# Optimum cycle length in deposition-etch epitaxy with purge overhead

## The cycle and the claim

**Student:** My recipe alternates disilane deposition and Cl₂ etching at 550 °C, with 10 s of purging in every cycle. A longer deposition step spreads the purge over more growth. So I should make the step as long as I can, and there is nothing to derive.

**Lecturer:** Your argument leaves out the mask. Suppose its incubation time is 5 s. Each cycle then begins with an interval in which the crystal grows and the mask stays bare. Longer cycles mean fewer such intervals per hour. The two effects oppose each other, so we have to calculate.

**Student:** Then fix the symbols first.

**Lecturer:** All rates are positive magnitudes, in thickness per time.

- $G_c$ is the growth rate on the crystalline window, from the start of deposition.
- $G_a$ is the growth rate on the dielectric mask, once the incubation time $t_0>0$ has passed. Before that it is zero.
- $E_c$ and $E_a$ are the etch rates of the crystal and of the mask deposit.
- $t_d$ is the deposition time and $t_e$ the etch time.
- $t_p>0$ is the fixed overhead per cycle, the sum of all purges. Nothing grows or etches during it.

The temperature is held fixed, and the four rates are constants. Each cycle starts with a bare mask and a full incubation time. The etch stops at the moment the mask is clear, and we consider $t_d>t_0$.

**Student:** So the etch time isn't free?

**Lecturer:** No. The mask collects a thickness $G_a(t_d-t_0)$, and the etch removes $E_a t_e$. Equating them gives

$$t_e=g\,(t_d-t_0),\qquad g=\frac{G_a}{E_a}.$$

The number $g$ is the etch time required per unit time of mask growth. The quantity to maximise is the mean growth rate $R$, the net crystal thickness per cycle divided by the full cycle time.

The claim is this. For $t_d>t_0$, $R$ is monotone in $t_d$, and it rises if and only if

$$t_p\,(G_c-gE_c)>g\,t_0\,(G_c+E_c).$$

Let the allowed range be $t_1\le t_d\le t_2$ with $t_0<t_1<t_2$. The best deposition time is then $t_2$ if the inequality holds, and $t_1$ if it holds in reverse. If the two sides are equal, every $t_d$ gives the same rate.

## First derivation: the slope of the mean rate

**Student:** I would differentiate and set the slope to zero.

**Lecturer:** Differentiate, but look at the sign before you look for a zero. The crystal gains $G_ct_d$ and loses $E_ct_e$, so the net thickness per cycle is

$$N=G_ct_d-gE_c(t_d-t_0)=(G_c-gE_c)\,t_d+gE_ct_0.$$

The cycle time is

$$T=t_d+g(t_d-t_0)+t_p=(1+g)\,t_d+t_p-g t_0.$$

The first form of $T$ is a sum of positive terms, so $T>0$. With $R=N/T$, the quotient rule gives

$$\frac{dR}{dt_d}=\frac{N'T-NT'}{T^2},\qquad N'=G_c-gE_c,\qquad T'=1+g.$$

**Student:** Both $N$ and $T$ contain $t_d$, so the numerator will contain it too. That gives me an interior optimum.

**Lecturer:** Write it out:

$$\begin{aligned}N'T-NT'={}&(G_c-gE_c)\big[(1+g)t_d+t_p-gt_0\big]\\&-(1+g)\big[(G_c-gE_c)t_d+gE_ct_0\big].\end{aligned}$$

The terms in $t_d$ are $(G_c-gE_c)(1+g)t_d$ in both lines, with opposite signs. They cancel, which leaves

$$N'T-NT'=(G_c-gE_c)(t_p-gt_0)-(1+g)\,gE_ct_0.$$

Now collect the terms that carry $t_0$:

$$-g t_0\big[G_c-gE_c+E_c+gE_c\big]=-g t_0\,(G_c+E_c).$$

So, with the abbreviation $S$ for the numerator,

$$\frac{dR}{dt_d}=\frac{S}{T^2},\qquad S=t_p(G_c-gE_c)-g t_0(G_c+E_c).$$

**Student:** But $T$ grows with $t_d$. For a very long step the purge hardly counts. Couldn't the slope change sign out there?

**Lecturer:** The slope shrinks as $1/T^2$, but its sign is that of $S$, and $S$ does not contain $t_d$. If $S>0$, the rate rises throughout $t_d>t_0$. If $S<0$, it falls throughout. If $S=0$, it is constant. That is the claim, and a maximum on a closed range follows at the end named above.

**Student:** And if I set no upper limit $t_2$?

**Lecturer:** Divide $N$ and $T$ by $t_d$ and let $t_d$ grow without bound. The rate tends to

$$R_\infty=\frac{G_c-gE_c}{1+g}.$$

For $S>0$ it approaches this value from below without reaching it, so no finite $t_d$ is best.

## Second derivation: a weighted average of two rates

**Student:** The cancellation looks like luck. Can you get the result without a derivative?

**Lecturer:** Yes. Go back to the cycle itself and sort its time into two parts.

The *base part* contains the first $t_0$ of deposition and the whole overhead. Its duration is $t_b=t_0+t_p$. The crystal gains $G_ct_0$ in it, and the mask gains nothing. Its rate is

$$R_b=\frac{G_ct_0}{t_0+t_p}.$$

The *extra part* contains the remaining deposition time $\tau=t_d-t_0$ and the etch that this time makes necessary. The etch lasts $g\tau$, so the duration is $(1+g)\tau$. The crystal gains $G_c\tau$ and loses $E_cg\tau$. Its rate is

$$\frac{(G_c-gE_c)\tau}{(1+g)\tau}=\frac{G_c-gE_c}{1+g}=R_\infty,$$

whatever the value of $\tau$.

**Student:** The base part isn't one stretch of time. Deposition comes first, the etch follows, and purges sit in between.

**Lecturer:** The mean rate needs the total thickness and the total time. Both are sums, and a sum does not depend on the order of its terms. So the mean rate is the time-weighted average of the two rates:

$$R=(1-w)\,R_b+w\,R_\infty,\qquad w=\frac{(1+g)\tau}{t_b+(1+g)\tau}=1-\frac{t_b}{t_b+(1+g)\tau}.$$

The last form shows that $w$ increases with $\tau$. It starts from 0 at $\tau=0$ and stays below 1.

**Student:** So a longer step shifts weight from the base part to the extra part.

**Lecturer:** And that is all it does. Take two deposition times with weights $w_1<w_2$. Subtracting the two averages gives

$$R(w_2)-R(w_1)=(w_2-w_1)(R_\infty-R_b).$$

The first factor is positive. Therefore $R$ rises if and only if $R_\infty>R_b$, falls if and only if $R_\infty<R_b$, and is constant if the two are equal. Monotonicity is settled before any condition has been worked out.

**Student:** That is a condition on two rates. Yours was a condition on $t_p$ and $t_0$.

**Lecturer:** Write the comparison in full:

$$\frac{G_c-gE_c}{1+g}>\frac{G_ct_0}{t_0+t_p}.$$

Both denominators are positive, so multiplying through keeps the direction:

$$(G_c-gE_c)(t_0+t_p)>(1+g)\,G_ct_0.$$

Move the term $(G_c-gE_c)t_0$ to the right:

$$t_p(G_c-gE_c)>t_0\big[G_c+gG_c-G_c+gE_c\big]=g\,t_0\,(G_c+E_c).$$

This is the same inequality, reached by comparing two fixed rates.

## What the inequality weighs

**Student:** I can follow the algebra, but I want to know why $G_c+E_c$ appears. Why would a growth rate and an etch rate add?

**Lecturer:** Divide $S$ by $1+g$ and use the definition of $R_\infty$. Since

$$R_\infty+E_c=\frac{G_c-gE_c+E_c+gE_c}{1+g}=\frac{G_c+E_c}{1+g},$$

we obtain

$$\frac{S}{1+g}=R_\infty t_p-g t_0\,(R_\infty+E_c).$$

Price time at the long-cycle rate $R_\infty$. One overhead then costs the thickness $R_\infty t_p$. One incubation interval spares an etch of duration $gt_0$. Each second spared is worth $R_\infty$, because the time can be used for growth, and a further $E_c$, because the crystal is not etched. The two benefits add, and so the rates add.

**Student:** So a short cycle pays one purge and collects one incubation interval, and I compare the two.

**Lecturer:** Yes, and two limits check the sign. If $t_p$ tends to zero, then $S$ tends to $-gt_0(G_c+E_c)<0$, and short steps win. If $t_0$ tends to zero, then $S$ tends to $t_p(G_c-gE_c)$, and long steps win whenever $G_c>gE_c$.

**Student:** What if $G_c\le gE_c$?

**Lecturer:** Then the left side of the inequality is zero or negative, while the right side is positive. The rate falls with $t_d$ for every overhead. If $G_c>gE_c$, there is a threshold overhead

$$t_p^{*}=\frac{g\,t_0\,(G_c+E_c)}{G_c-gE_c},$$

and the rate rises with $t_d$ if and only if $t_p>t_p^{*}$.

## Numbers for the disilane and chlorine cycle

**Student:** Which side is my recipe on?

**Lecturer:** That depends on the four rates, so take a model. I assume $G_c=$ 0.3 nm/s, $G_a=$ 0.2 nm/s, $E_c=$ 0.1 nm/s and $E_a=$ 0.4 nm/s at 550 °C. I also assume an allowed range of deposition times from 10 s to 60 s. The results belong to this model.

The ratio is $g=$ 0.500. The left side of the inequality is 2.50 nm and the right side is 1 nm. The left side is larger, so the rate rises and the longest allowed step is best. The threshold overhead is 4 s, below your 10 s.

**Student:** Then I was right from the start.

**Lecturer:** Your conclusion was right for this model, but your reason was incomplete. Keep everything else and assume that faster valves cut the overhead to 2 s. That is below the threshold, and the order reverses.

| Quantity | Shortest step | Longest step |
|---|---|---|
| Deposition time (s) | 10 | 60 |
| Etch time (s) | 2.50 | 27.5 |
| Net crystal thickness per cycle (nm) | 2.75 | 15.2 |
| Mean rate, overhead 10 s (nm/s) | 0.122 | 0.156 |
| Mean rate, overhead 2 s (nm/s) | 0.190 | 0.170 |

**Student:** The thickness per cycle is the same for both overheads, and still the best step moves from one end to the other.

**Lecturer:** Because the overhead enters the cycle time alone. In both cases the long-cycle limit is $R_\infty=$ 0.167 nm/s. With the long overhead the rate climbs towards it, and with the short overhead it descends towards it. The base part explains the difference: its rate $R_b$ is 0.100 nm/s for the long overhead and 0.214 nm/s for the short one. These values lie on opposite sides of $R_\infty$.

How does the mean rate change between the two ends of the allowed range? The plot shows $R$ against $t_d$ for overheads of 10 s and 2 s, with the four assumed rates and the incubation time of 5 s held fixed. The curve for the long overhead rises towards $R_\infty$ from below, the curve for the short one falls towards it from above, and neither has a maximum inside the range.

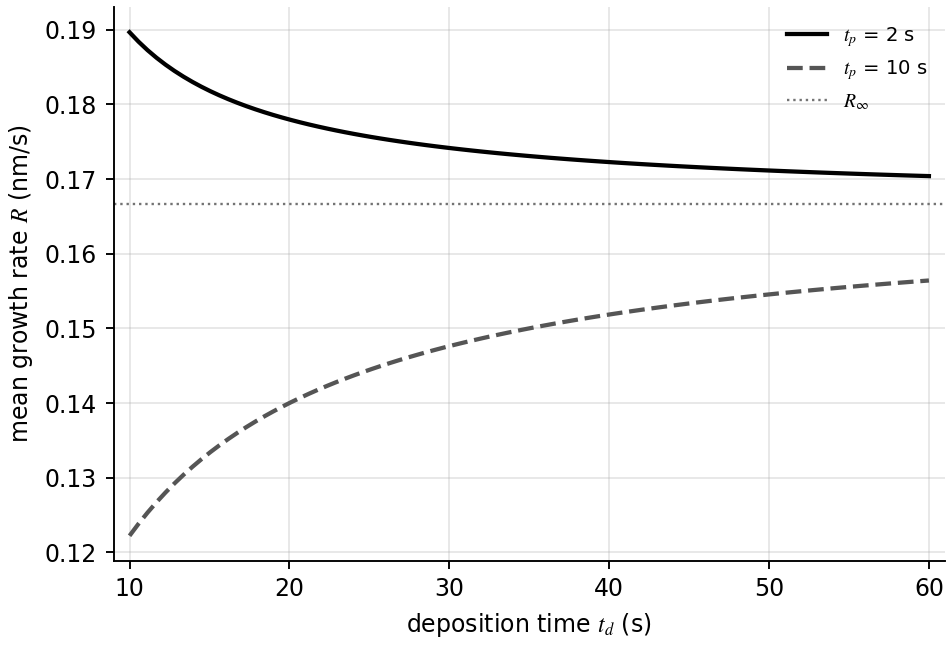

## What each route assumes

**Student:** Both routes used the same cycle. In what sense are they independent?

**Lecturer:** They share the model and differ in the argument. The shared premises are:

1. The four rates are constant in time, and the crystal etches at $E_c$ throughout the etch.
2. The incubation time is the same in every cycle and applies to the mask alone.
3. The etch just clears the mask.
4. The overhead does not depend on $t_d$.

The first route also assumes that $N$ and $T$ are differentiable in $t_d$ and that $T>0$. It does not need a base part or a comparison rate. Its monotonicity comes from the cancellation of $t_d$ in $N'T-NT'$, which in turn comes from $N$ and $T$ being linear in $t_d$.

The second route assumes that thickness and time can be added part by part, and that both parts have positive duration. It needs no derivative. Its monotonicity comes from the extra part having a rate independent of its length. The base part is a way of sorting the time, so the route does not assume that a cycle with $t_d=t_0$ is ever run.

**Student:** Suppose growth on the mask speeds up as nuclei spread. Which route breaks?

**Lecturer:** That violates the first premise, and the two routes respond differently. Let $t_e$ be a smooth function of $t_d$ with $t_e''>0$, and keep the other premises. Then $N=G_ct_d-E_ct_e$ and $T=t_d+t_e+t_p$.

In the second route, the extra part now has the rate $(G_c\tau-E_ct_e)/(\tau+t_e)$, which depends on $\tau$ through $t_e/\tau$. There is no longer a fixed rate to compare with $R_b$, and the argument stops.

In the first route, the quotient rule still holds, but its numerator varies:

$$\frac{d}{dt_d}(N'T-NT')=N''T-NT''=-t_e''\,(E_cT+N).$$

While $N>0$ this is negative, so the numerator decreases and can pass through zero at most once, from positive to negative. If it does so inside the allowed range, the rate has its maximum there.

**Student:** So I get my interior optimum after all, provided the numerator passes from positive to negative inside the allowed range.

**Lecturer:** Yes, under that changed premise. With constant rates the numerator is the constant $S$, and the best deposition time lies at an end of the range: the long end for $t_p(G_c-gE_c)>gt_0(G_c+E_c)$, and the short end for the reverse.